Rotational line strengths and parity in threshold photoionisation

Conventions and premises

N and N⁺ are the rotational quantum numbers of the neutral molecule and of the ion, without spin. M and M⁺ are their projections on the laboratory Z axis, Λ and Λ⁺ the signed electronic projections on the molecular axis, and ΔΛ = Λ⁺ − Λ. The symbol (a b c; α β γ) is the 3j symbol with upper row a, b, c and lower row α, β, γ. The element D(j; p, q) of the Wigner rotation matrix depends on the Euler angles Ω that carry the laboratory axes into the molecular axes. Rotational functions are

|N M Λ⟩ = [(2N + 1)/8π²]^(1/2) D(N; M, Λ)*.

The Buckingham–Orr–Sichel model is used with these premises.

(a) The neutral molecule is the unchanged ion core plus one electron in an orbital φ with axial projection m, so Λ = Λ⁺ + m. Vibrational and spin factors are common to all rotational lines of the band, and spin splittings are not resolved.

(b) The outgoing electron moves in a central field about the centre of mass. Its states are F_l(r) Y_lm′(r̂), with angular momentum l and projection m′ in the laboratory frame.

(c) Ionisation is direct, by one electric-dipole photon polarised along Z. The levels M are equally populated, and all M⁺, l and m′ are counted equally. The photon-frequency prefactor is taken as constant over the band.

In a threshold (ZEKE) spectrum each line lies where the electron leaves the ion level N⁺ with zero kinetic energy. The functions F_l are then taken at the same energy for every line, and by (b) they do not depend on N⁺.

Problem 1. The amplitude in the laboratory frame

Expand the ionised orbital in partial waves λ about the centre of mass and find the amplitude for N, M → N⁺, M⁺ with an electron in l, m′.

Solution. With r̂′ the electron direction in the molecular frame,

φ = Σ_λ R_λ(r) Y_λm(r̂′), λ ≥ |m|.

The dipole operator and the outgoing wave are given in the laboratory frame, so the orbital is carried there:

Y_λm(r̂′) = Σ_μ D(λ; μ, m) Y_λμ(r̂).

The amplitude separates into an electron factor and a rotational factor,

A = Σ_λμ ⟨l m′|z|λ μ⟩ G_λμ,
G_λμ = ⟨N⁺ M⁺ Λ⁺| D(λ; μ, m) |N M Λ⟩.

Here |λ μ⟩ stands for R_λ Y_λμ. The factor G contains the integral of D(N⁺; M⁺, Λ⁺) D(λ; μ, m) D(N; M, Λ)*. Two properties of the rotation matrices evaluate it. First, D(N; M, Λ)* = (−1)^(M−Λ) D(N; −M, −Λ). Second, the integral of three matrix elements over Ω is 8π² times the product of two 3j symbols, one for the first indices and one for the second. Hence

G_λμ = (−1)^(M−Λ) [(2N⁺ + 1)(2N + 1)]^(1/2) (N⁺ λ N; M⁺ μ −M) (N⁺ λ N; Λ⁺ m −Λ).

Reversing all signs in the lower row of a 3j symbol changes at most its sign. Since m = −ΔΛ, the last symbol equals (N⁺ λ N; −Λ⁺ ΔΛ Λ) up to that sign.

Problem 2. The line strength is a sum without interference

Partial waves λ = l − 1 and λ = l + 1 both lead to the same outgoing l. Show that their interference disappears from the line strength.

Solution. The line strength per molecule in level N is

σ(N⁺ ← N) ∝ [1/(2N + 1)] Σ |A|²,

summed over M, M⁺, l and m′. For given M and M⁺ the first 3j symbol fixes μ = M − M⁺, so two different values of μ never interfere. Two different λ can meet at the same μ. Their product contains the sum

Σ_MM⁺ (N⁺ λ N; M⁺ μ −M) (N⁺ λ′ N; M⁺ μ −M) = δ_λλ′/(2λ + 1),

which is the orthogonality relation of the 3j symbols for allowed λ and μ. The cross terms vanish and the squares remain. The factor 2N + 1 from |G|² cancels the average over M, which leaves

σ(N⁺ ← N) ∝ Σ_λ C_λ (2N⁺ + 1) (N⁺ λ N; −Λ⁺ ΔΛ Λ)²,

C_λ = [1/(2λ + 1)] Σ |⟨l m′|z|λ μ⟩|², summed over l, m′ and μ.

The coefficient C_λ contains no rotational quantum number. One set of coefficients therefore serves the whole band. The cancellation uses the sum over M and M⁺, that is, unresolved projections and equal populations.

Problem 3. What the coefficients contain

Express C_λ by the radial integrals I(l, λ) = ∫ F_l* r R_λ r² dr.

Solution. With z = r cos θ, the angular part follows from

cos θ Y_λμ = a(λ+1, μ) Y_λ+1,μ + a(λ, μ) Y_λ−1,μ,
a(λ, μ)² = (λ² − μ²)/(4λ² − 1).

Thus l = λ ± 1 and m′ = μ. The sum of μ² from −λ to λ is λ(λ + 1)(2λ + 1)/3, and with it

Σ_μ a(λ+1, μ)² = (λ + 1)/3,
Σ_μ a(λ, μ)² = λ/3.

The coefficient is therefore

C_λ = [(λ + 1)|I(λ+1, λ)|² + λ|I(λ−1, λ)|²] / [3(2λ + 1)].

For λ = 0 the single term is l = 1. For λ = 1 the outgoing waves l = 0 and l = 2 enter as C₁ = [2|I(2, 1)|² + |I(0, 1)|²]/9. Rotational line strengths depend on this combination and so do not determine the two integrals separately.

Problem 4. The parity rule for Σ⁺ → Σ⁺

Derive the rule from the inversion of all particles in the laboratory frame, then show that the line-strength formula obeys it.

Solution. For Λ = 0 the rotational function is proportional to Y_NM(n̂), where n̂ is the direction of the molecular axis. Inversion reverses n̂ and multiplies this function by (−1)^N.

The electronic function also has to be followed. Inversion reverses both an electron position r and the axis n̂, so the component r·n̂ is unchanged. The molecular axes remain right-handed while the particle positions are inverted. In the molecular frame the net operation is therefore a reflection in a plane containing the axis. A Σ⁺ function is unchanged by it, and spin is unaffected by inversion. The total parities are

initial state: (−1)^N,
ion plus electron: (−1)^(N⁺ + l).

The electric-dipole operator is odd, so the two parities must be opposite:

N⁺ − N + l is odd.

This argument uses neither the frozen core nor the separation of λ. It needs Σ⁺ states on both sides, one dipole photon and an outgoing wave of definite l.

In the line-strength formula Λ = Λ⁺ = ΔΛ = 0, and the square of the 3j symbol is

(N⁺ λ N; 0 0 0)² = ½ ∫ P_N⁺(x) P_λ(x) P_N(x) dx, from −1 to 1.

The integrand has parity (−1)^(N⁺ + λ + N), so the integral vanishes unless N⁺ + λ + N is even. With l = λ ± 1 from Problem 3, N⁺ + N + l is odd. This is the same rule, because N⁺ + N and N⁺ − N differ by the even number 2N. The pairing is

N⁺ − N even: λ even, l odd;
N⁺ − N odd: λ odd, l even.

Problem 5. Line factors without tables of 3j symbols

For Σ⁺ → Σ⁺ define S_λ(N⁺, N) = (2N⁺ + 1)(N⁺ λ N; 0 0 0)². Find its sum over N⁺ and the line strengths from N = 0 and N = 1.

Solution. Expand the product P_λ P_N in Legendre polynomials. Their orthogonality gives the coefficient of P_N⁺ as (2N⁺ + 1)/2 times the integral of Problem 4, which is S_λ(N⁺, N). Thus

P_λ(x) P_N(x) = Σ_N⁺ S_λ(N⁺, N) P_N⁺(x).

At x = 1 every Legendre polynomial equals 1, and so

Σ_N⁺ S_λ(N⁺, N) = 1.

Each λ distributes its full weight C_λ over the ion levels. By the parity pairing, an odd λ places all of it in lines with odd N⁺ − N. The share of these lines is

f_odd = (C₁ + C₃ + …)/(C₀ + C₁ + C₂ + C₃ + …).

It is the same for every N, hence also for every mixture of initial levels.

For N = 0 the product is P_λ itself, so S_λ(N⁺, 0) is 1 for N⁺ = λ and 0 otherwise:

σ(N⁺ ← 0) ∝ C_N⁺.

The spectrum from N = 0 displays the coefficients directly. For N = 1 the recurrence

x P_λ = [(λ + 1) P_λ+1 + λ P_λ−1]/(2λ + 1)

gives two contributions to each ion level, one from λ = N⁺ − 1 and one from λ = N⁺ + 1:

σ(N⁺ ← 1) ∝ N⁺ C_N⁺−1/(2N⁺ − 1) + (N⁺ + 1) C_N⁺+1/(2N⁺ + 3).

The first term is absent for N⁺ = 0. The lines from N = 0 thus predict those from N = 1 with no further parameter.

Problem 6. CO⁺ X ²Σ⁺ from CO X ¹Σ⁺

In a model exercise for this band, molecules prepared in N = 0 give made-up line areas 42, 27, 22 and 9 for N⁺ = 0, 1, 2 and 3. Higher lines are set to zero. The rotational constants are assumed to be B = 1.9 cm⁻¹ for the neutral molecule and B⁺ = 2.0 cm⁻¹ for the ion.

(i) Find the normalised C_λ and explain why both parities of λ occur.
(ii) Predict the lines from N = 1 and N = 2.
(iii) For a gas at 10 K, compare the areas of the lines N⁺ = 2 ← 1 and N⁺ = 1 ← 0.

Solution.

(i) Both states are Σ⁺, so the ionised orbital has m = 0. The two nuclei differ, and the molecule has no inversion centre that would restrict the orbital to even or to odd λ. Both sets are therefore allowed. Division of each area by their sum gives

C₀ = 0.420, C₁ = 0.270, C₂ = 0.220, C₃ = 0.090.

These coefficients belong to the model data.

(ii) The line positions relative to N⁺ = 0 ← 0 are B⁺N⁺(N⁺ + 1) − BN(N + 1). The formula of Problem 5 gives the following lines from N = 1.

N⁺ | N⁺ − N | outgoing l | strength | share in % | position in cm⁻¹
0 | −1 | even | C₁/3 | 9.0 | -3.8
1 | 0 | odd | C₀ + 2C₂/5 | 50.8 | 0.2
2 | +1 | even | 2C₁/3 + 3C₃/7 | 21.9 | 8.2
3 | +2 | odd | 3C₂/5 | 13.2 | 20.2
4 | +3 | even | 4C₃/7 | 5.1 | 36.2

In every row N⁺ − N + l is odd. For N = 2 the sum over λ with the 3j symbols gives these shares.

N⁺ | N⁺ − N | share in %
0 | −2 | 4.4
1 | −1 | 13.1
2 | 0 | 48.3
3 | +1 | 18.6
4 | +2 | 11.3
5 | +3 | 4.3

The lines with odd N⁺ − N add up to f_odd = C₁ + C₃ = 36.0 % for each of the three initial levels. This is also the share of electrons that leave with even l. If C₁ and C₃ were zero, all these lines would vanish and the changes of N would be even.

(iii) The two nuclei are different, so nuclear spin gives both initial levels the same weight. With thermal populations n₀ and n₁,

n₁/n₀ = 3 exp(−2hcB/k_BT) = 1.74.

Line areas are populations times strengths per molecule. The ratio of the area of N⁺ = 2 ← 1 to that of N⁺ = 1 ← 0 is

(n₁/n₀)(2C₁/3 + 3C₃/7)/C₁ = 1.41.

Both lines have N⁺ − N = +1 and even l. Their ratio still depends on C₃, because λ = 3 can connect N = 1 with N⁺ = 2, whereas from N = 0 it leads to N⁺ = 3.

As the gas warms, the line N⁺ = 2 ← 1 overtakes N⁺ = 1 ← 0, and it does so at a lower temperature when λ = 3 contributes. The curves show the ratio of the two areas against T, once for the model areas and once with C₃ set to zero, with B = 1.9 cm⁻¹ and the other model areas held fixed.

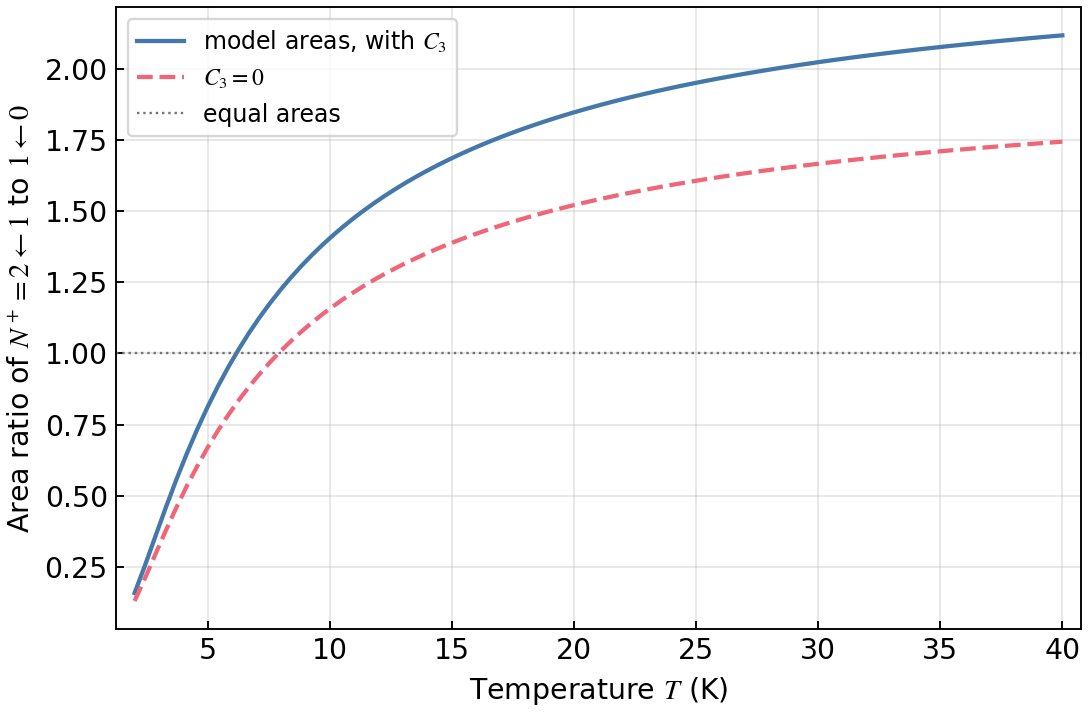

